Why is the PRDDO Fock build cubic, and why does the method need local axes?

I am trying to reconstruct PRDDO (partial retention of diatomic differential overlap) from a short description: go to the Löwdin basis, keep the integrals (μν|λλ) and the one- and two-centre exchange integrals, and drop the rest. This is supposed to leave about N²(N+1)/2 integrals instead of N⁴/8 and to make the Fock build scale as N³. How does the count go? Is the Coulomb matrix simply Σ_λ P_λλ(μν|λλ), and what happens to the exchange matrix? And why should the directions of the p orbitals matter, when in Hartree–Fock theory they do not? Numbers for water in a minimal basis, N = 7, would help.

Answer

The rule leaves N²(N+1)/2 distinct integrals, and the build is cubic. Your Coulomb matrix lacks two terms, one on the diagonal and one off it. Local axes are needed because a rotation of the p orbitals mixes integrals that are kept with integrals that are dropped. I derive these statements in that order and then apply them to water.

1. Premises and conventions

I use atomic units, with energies in hartree and lengths in bohr. The nuclei are fixed, there is no external field, and the state is a closed-shell determinant. The basis consists of N real, linearly independent, normalised functions χ_a centred on the atoms. Each is either a spherical s function or a member of a complete p shell, whose three functions share one radial factor and point along three orthogonal axes.

The overlap matrix S of this basis is symmetric and positive definite, so it has a unique positive definite inverse square root X = S^(−1/2). The Löwdin functions are

φ_μ = Σ_a χ_a X_aμ.  (1)

Their overlap matrix is XSX = 1, so they are orthonormal. Each φ_μ is assigned to the atom that carries χ_μ, and words such as "two-centre" refer to this assignment. Greek indices run over all N Löwdin functions unless a restriction is shown.

Electron repulsion integrals are written in charge-cloud notation:

(μν|λσ) = ∫∫ φ_μ(r)φ_ν(r) φ_λ(r′)φ_σ(r′) / |r − r′| d³r d³r′.  (2)

An integral is unchanged by swapping μ with ν, by swapping λ with σ, and by swapping the two pairs. These operations generate eight index permutations.

If the doubly occupied orbitals have coefficients c_μi, the density matrix is P_μν = 2 Σ_i c_μi c_νi, which is real and symmetric. The Hartree–Fock energy is

E = V + Σ_μν P_μν h_μν + ½ Σ_μν P_μν (J_μν − ½K_μν),  (3)

where V is the nuclear repulsion, h is the matrix of kinetic energy and nuclear attraction, and the Coulomb and exchange matrices are

J_μν = Σ_λσ P_λσ (μν|λσ),  K_μν = Σ_λσ P_λσ (μλ|νσ).  (4)

Each matrix has N² elements with N² terms apiece, so each takes N⁴ terms as written. The approximation below leaves V and h untouched.

2. The retention rule

An integral (2) is the Coulomb interaction of two charge clouds. Orthonormality fixes their total charges:

∫ φ_μ φ_ν d³r = δ_μν.  (5)

A diagonal cloud φ_μ² carries unit charge, and an off-diagonal cloud φ_μφ_ν with μ ≠ ν is neutral. This is what the Löwdin basis contributes: in the original basis the cloud χ_aχ_b carries the charge S_ab. The integrals now fall into four disjoint classes.

(a) Two charged clouds: (μμ|λλ).

(b) A neutral cloud and a charged cloud: (μν|λλ) with μ ≠ ν.

(c) A neutral cloud with itself: (μν|μν) with μ ≠ ν. These are the exchange integrals, one-centre if μ and ν belong to the same atom and two-centre otherwise.

(d) Two different neutral clouds.

The Coulomb interaction is a positive definite scalar product of charge clouds, because its Fourier transform 4π/k² is positive. The Cauchy–Schwarz inequality therefore gives

(μν|λσ)² ≤ (μν|μν)(λσ|λσ).  (6)

Every integral of class (d) is thus bounded in magnitude by the geometric mean of two integrals of class (c).

I take the following as the definition of the PRDDO truncation: keep (a), (b) and (c), and set (d) to zero. In terms of indices,

keep (μν|λσ) if μ = ν, or λ = σ, or {μ,ν} = {λ,σ},  (7)

where {μ,ν} denotes the unordered pair. The rule is unchanged by the eight permutations, so the truncated integrals have the same index symmetry as the full ones. From here on J, K and E mean the truncated quantities, and E_full means the energy with all integrals.

3. Counting the integrals

There are M = N(N+1)/2 different clouds. Of these, N are diagonal and L = N(N−1)/2 are off-diagonal. A distinct integral is an unordered pair of clouds, with repetition allowed. Making no use of point-group symmetry, the full number is

n_full(N) = M(M+1)/2 = N(N+1)(N² + N + 2)/8,  (8)

whose leading term is N⁴/8.

Class (a) consists of the unordered pairs of diagonal clouds, and there are N(N+1)/2 of them. Class (b) pairs any of the L neutral clouds with any of the N charged ones, which gives NL. Class (c) has one integral for each neutral cloud, which gives L. The sum is

n_kept(N) = N(N+1)/2 + (N+1)L = [N(N+1)/2] [1 + (N−1)] = N²(N+1)/2.  (9)

One might try to get this by multiplying the M choices of μν by the N choices of λ in (μν|λλ). That product counts each (μμ|λλ) with μ ≠ λ twice, an excess of L, and it omits the L exchange integrals. The two errors cancel, so (9) is an equality once the exchange integrals are included.

Class (d) consists of the pairs of different neutral clouds:

n_dropped(N) = L(L−1)/2 = (N+1)N(N−1)(N−2)/8.  (10)

Adding (9) and (10) returns (8). Nothing is dropped for N ≤ 2. The fraction kept is

n_kept/n_full = 4N/(N² + N + 2),  (11)

which approaches 4/N at large N.

4. The Coulomb matrix

Apply (7) to the sum for J_μν in (4), treating diagonal and off-diagonal elements separately.

For μ = ν the first cloud is charged, so every term is kept. Separating the diagonal of P from the rest,

J_μμ = Σ_λ P_λλ (μμ|λλ) + Σ_(λ≠σ) P_λσ (μμ|λσ),

where the last sum runs over ordered pairs λ, σ.

For μ ≠ ν the first cloud is neutral, and a term survives in two ways. Either λ = σ, or the second cloud is the same as the first. The latter happens for (λ,σ) = (μ,ν) and for (λ,σ) = (ν,μ), and these two terms are equal. Hence

J_μν = Σ_λ P_λλ (μν|λλ) + 2P_μν (μν|μν).

The two cases combine into

J_μν = Σ_λ P_λλ (μν|λλ) + δ_μν Σ_(λ≠σ) P_λσ (μμ|λσ) + 2(1 − δ_μν) P_μν (μν|μν).  (12)

The first term is the one in your question: the potential of the orbital populations P_λλ, acting on the cloud μν. The second is the potential of the neutral clouds acting on a charged cloud; it puts the off-diagonal elements of P on the diagonal of J. The third is the interaction of a neutral cloud with itself.

The first two terms belong together. An integral (μν|λλ) with μ ≠ ν describes one interaction, which appears in J_μν multiplied by P_λλ and in J_λλ multiplied by 2P_μν. Keeping one appearance without the other would break the symmetry between the two clouds.

5. The exchange matrix

In K_μν the integral is (μλ|νσ), so the clouds are μλ and νσ. I split the surviving terms into three disjoint groups.

First, λ = μ. The first cloud is charged and σ is free. These terms give Σ_σ P_μσ (μμ|νσ).

Second, λ ≠ μ and σ = ν. The second cloud is charged, and the terms give Σ_(λ≠μ) P_λν (μλ|νν). The restriction λ ≠ μ prevents (μμ|νν) from being counted again.

Third, λ ≠ μ and σ ≠ ν. Both clouds are neutral, so they must coincide: {μ,λ} = {ν,σ}. If μ ≠ ν, this forces λ = ν and σ = μ, leaving the single term P_μν (μν|μν). If μ = ν, it forces σ = λ, leaving a sum over λ ≠ μ.

Altogether,

K_μν = Σ_σ P_μσ (μμ|νσ) + Σ_(λ≠μ) P_λν (μλ|νν) + (1 − δ_μν) P_μν (μν|μν) + δ_μν Σ_(λ≠μ) P_λλ (μλ|μλ).  (13)

No element of K contains a double sum.

6. The Fock matrix and its cost

We need to know that the truncated J and K still give the derivative of the truncated energy. The two-electron part of (3) is

½ Σ_μνλσ P_μν P_λσ [(μν|λσ) − ½(μλ|νσ)].

Interchanging the index pairs of the two factors P turns the bracket into (λσ|μν) − ½(λμ|σν). By the index symmetry that (7) preserves, this equals the original bracket. Varying either factor of P thus gives the same contribution, which cancels the prefactor ½:

δE = Σ_μν F_μν δP_μν,  with F = h + J − ½K.  (14)

Making E stationary under the constraint of orthonormal orbitals then gives the eigenvalue problem Fc_i = ε_i c_i. No overlap matrix appears, by (5).

Now count the terms, each of which is one element of P times one integral. In (12), each of the N diagonal elements has N² terms. Each of the N(N−1) off-diagonal elements has N + 2, if the doubled term is counted as two. The total is

W = N³ + N(N−1)(N+2) = 2N³ + N² − 2N.  (15)

In (13), an off-diagonal element has N + (N−1) + 1 = 2N terms and a diagonal element has N + 2(N−1) = 3N − 2. The total is 2N²(N−1) + N(3N−2), which is again W. The agreement is required, since each ordered quadruple of indices allowed by (7) occurs once in J and once in K.

The Fock build therefore takes 2W terms, with leading part 4N³, in place of 2N⁴. The reason is visible in (12) and (13): the one remaining double sum is needed for N elements, while the sums needed for all N² elements are single sums.

Diagonalising the symmetric matrix F to a fixed precision takes of order N³ operations, and so does forming P. A whole self-consistent-field iteration is therefore cubic. The premise of this statement is that h and the retained Löwdin integrals are already stored. Producing them from integrals over the χ_a by means of (1) is a separate step, whose cost is not part of W.

7. Why axes fixed in the laboratory fail

Suppose the molecule is turned while its p orbitals stay parallel to the laboratory axes. Seen from the molecule, the p axes have turned the opposite way. The new basis is χ′ = χR, where χ is the row of basis functions and R is an orthogonal matrix that mixes the functions within each p shell.

The new overlap matrix is S′ = RᵀSR. The matrix RᵀXR is positive definite and its square is the inverse of S′, so by uniqueness it is the new X′. Then

φ′ = χ′X′ = χRRᵀXR = φR.  (16)

The Löwdin functions rotate in the same way as the original ones. The same determinant is described by P′ = RᵀPR, and E_full is unchanged, because every index in (3) is summed in a pair and RRᵀ = 1.

Rule (7) does not share this invariance. Three Löwdin functions are enough to show it. Let x and y be two p functions on one atom, and let s be an s function on a second atom lying on the x axis. Define

k∥ = (xs|xs),  k⊥ = (ys|ys).

The mixed integral (xs|ys) vanishes, since it changes sign under the reflection y → −y. Occupy x and s doubly, so that P_xx = P_ss = 2 and all other elements of P are zero. Now rotate the axes through an angle θ:

x′ = x cos θ + y sin θ,  y′ = −x sin θ + y cos θ.

In the new basis the same determinant has

P_x′y′ = −sin 2θ,  P_ss = 2,  P_x′s = P_y′s = 0.

By (10), three integrals are dropped. They are (x′y′|x′s), (x′y′|y′s) and (x′s|y′s). The first two contain the index s once, so in the energy they are multiplied by P_x′s or P_y′s and contribute nothing. Expanding the third gives

(x′s|y′s) = −sin θ cos θ k∥ + sin θ cos θ k⊥ = −½ sin 2θ (k∥ − k⊥).  (17)

Its Coulomb contribution is proportional to P_x′s P_y′s and vanishes. In the exchange energy, −¼ Σ P_μν P_λσ (μλ|νσ), it appears four times with a nonzero coefficient: either factor of P can be P_ss, and the other is then P_x′y′ or P_y′x′. Its contribution to E_full is

−P_x′y′ P_ss (x′s|y′s) = −sin²2θ (k∥ − k⊥).

The truncation removes this contribution, so

E(θ) − E_full = (k∥ − k⊥) sin²2θ.  (18)

Whenever k∥ ≠ k⊥, the energy assigned to one and the same determinant depends on how the molecule is oriented relative to the p axes. Section 9 gives a case in which the two integrals differ.

8. Local axes restore invariance

The remedy is to let the molecule determine the axes on each atom. One construction is as follows. For an atom A that carries p functions, let e_AB be the unit column vector from A to another nucleus B, and form the symmetric 3 × 3 matrix

T_A = Σ_(B≠A) e_AB e_ABᵀ.  (19)

Assume that its three eigenvalues are distinct, and point the p functions of A along its eigenvectors, ordered by eigenvalue.

Under a rigid rotation Q of the molecule, each e_AB becomes Qe_AB and T_A becomes QT_AQᵀ. The eigenvalues stay the same and each eigenvector is carried along by Q, up to a sign. Every basis function is therefore the rigidly rotated copy of what it was, again up to a sign. Overlaps, kinetic energies and Coulomb interactions are unchanged when all functions and nuclei are rotated together. So S, h and all the integrals (2) keep their values, apart from those signs.

The signs do no harm. A reversal of sign is a special case of (16), and it multiplies an integral by ±1 without moving it to another class. Every index in (3) occurs twice, so the signs cancel in each term. A translation changes neither the e_AB nor the integrals. The truncated energy, as a function of the orbital coefficients, is thus the same for every position and orientation of the molecule, and so are its stationary values.

By (18), different prescriptions for the local axes can give different energies. The prescription is therefore part of the definition of the model, together with (7).

9. Water with N = 7

The minimal basis has 5 functions on oxygen (1s, 2s and three 2p) and one 1s function on each hydrogen, so N = 7. There are 28 clouds, of which 21 are neutral. The classes contain:

(a) 28 integrals, kept;
(b) 147 integrals, kept;
(c) 21 integrals, kept, of which 10 are one-centre and 11 are two-centre;
(d) 210 integrals, dropped.

The rule keeps 196 of the 406 distinct integrals, a fraction of 0.483. By (15), each of J and K takes 721 terms instead of 2401, which is fewer by a factor of 3.33.

For the axes, take an assumed H–O–H angle γ = 105°. If e₁ and e₂ are the unit vectors along the bonds, (19) gives T_O = e₁e₁ᵀ + e₂e₂ᵀ. Acting with it on e₁ + e₂, on e₁ − e₂ and on the normal to the molecular plane shows that these are its eigenvectors. The eigenvalues are 1 + cos γ = 0.741, 1 − cos γ = 1.26 and 0. They are distinct, so the oxygen p functions point along the bisector, across it in the plane, and along the normal. The hydrogens carry s functions and need no axes.

To put a number on (18), model one O–H bond by the three functions of section 7, orthogonalised among themselves. Take an assumed bond length b = 1.8 bohr and Gaussians with one assumed exponent ζ = 0.5 bohr⁻². The normalised s Gaussian at a point A is g_A = (2ζ/π)^(3/4) exp(−ζ|r − A|²). The normalised p function along x is ζ^(−1/2) ∂g_A/∂A_x, and likewise for y. The Gaussian product theorem gives

(g_A g_B|g_C g_D) = 2√(ζ/π) exp[−ζ(|A − B|² + |C − D|²)/2] ∫₀¹ exp[−ζt²|A + B − C − D|²/4] dt,  (20)

and the integrals with p functions follow by differentiating with respect to the centres.

The function χ_y is orthogonal to the other two. The overlap of χ_x with χ_s is Δ = √ζ b exp(−ζb²/2) = 0.566. Their overlap matrix has eigenvalues 1 ± Δ, so (1) gives

x = uχ_x + vχ_s,  s = vχ_x + uχ_s,  y = χ_y,

with u = ½[(1+Δ)^(−1/2) + (1−Δ)^(−1/2)] and v = ½[(1+Δ)^(−1/2) − (1−Δ)^(−1/2)]. The two neutral clouds are

xs = [χ_xχ_s − ½Δ(χ_x² + χ_s²)]/(1 − Δ²),  ys = uχ_yχ_s + vχ_yχ_x.

Their self-interactions, evaluated with (20), are k∥ = 0.0659 hartree and k⊥ = 0.0263 hartree. These values, and the energies that follow, belong to the three-function model with its assumed parameters.

With axes fixed in the laboratory, turning the molecule in its own plane makes E − E_full for this bond swing between 0 and k∥ − k⊥ = 1.08 eV. With the oxygen axes from (19), the bond makes the angle θ = γ/2 with the bisector in every orientation, and E − E_full has the constant value (k∥ − k⊥) sin²γ = 1.01 eV.

The angle θ between the bond and the laboratory x axis runs through a quarter turn in the plot of E − E_full for the three-function model, with b = 1.8 bohr, ζ = 0.5 bohr⁻² and γ = 105° held fixed. With laboratory axes the error follows (18), vanishing when the bond lies along a p axis and peaking halfway between two of them. Local axes hold it, in every orientation, at the value this curve takes at θ = γ/2: they remove the dependence on orientation, but not the truncation error itself.

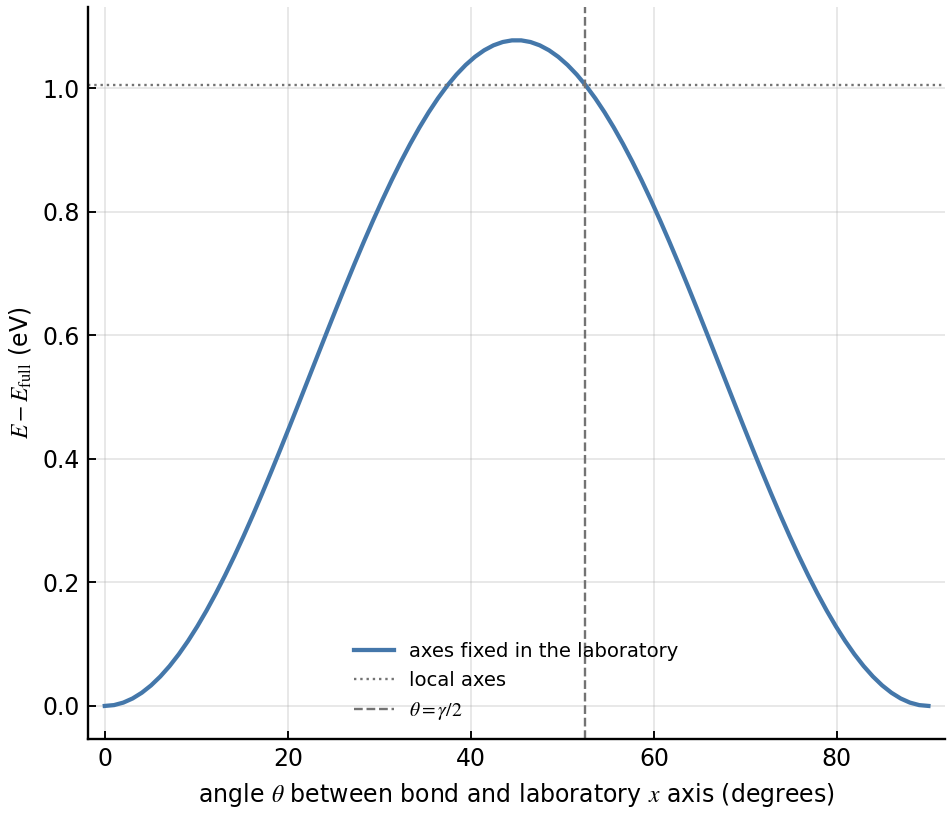

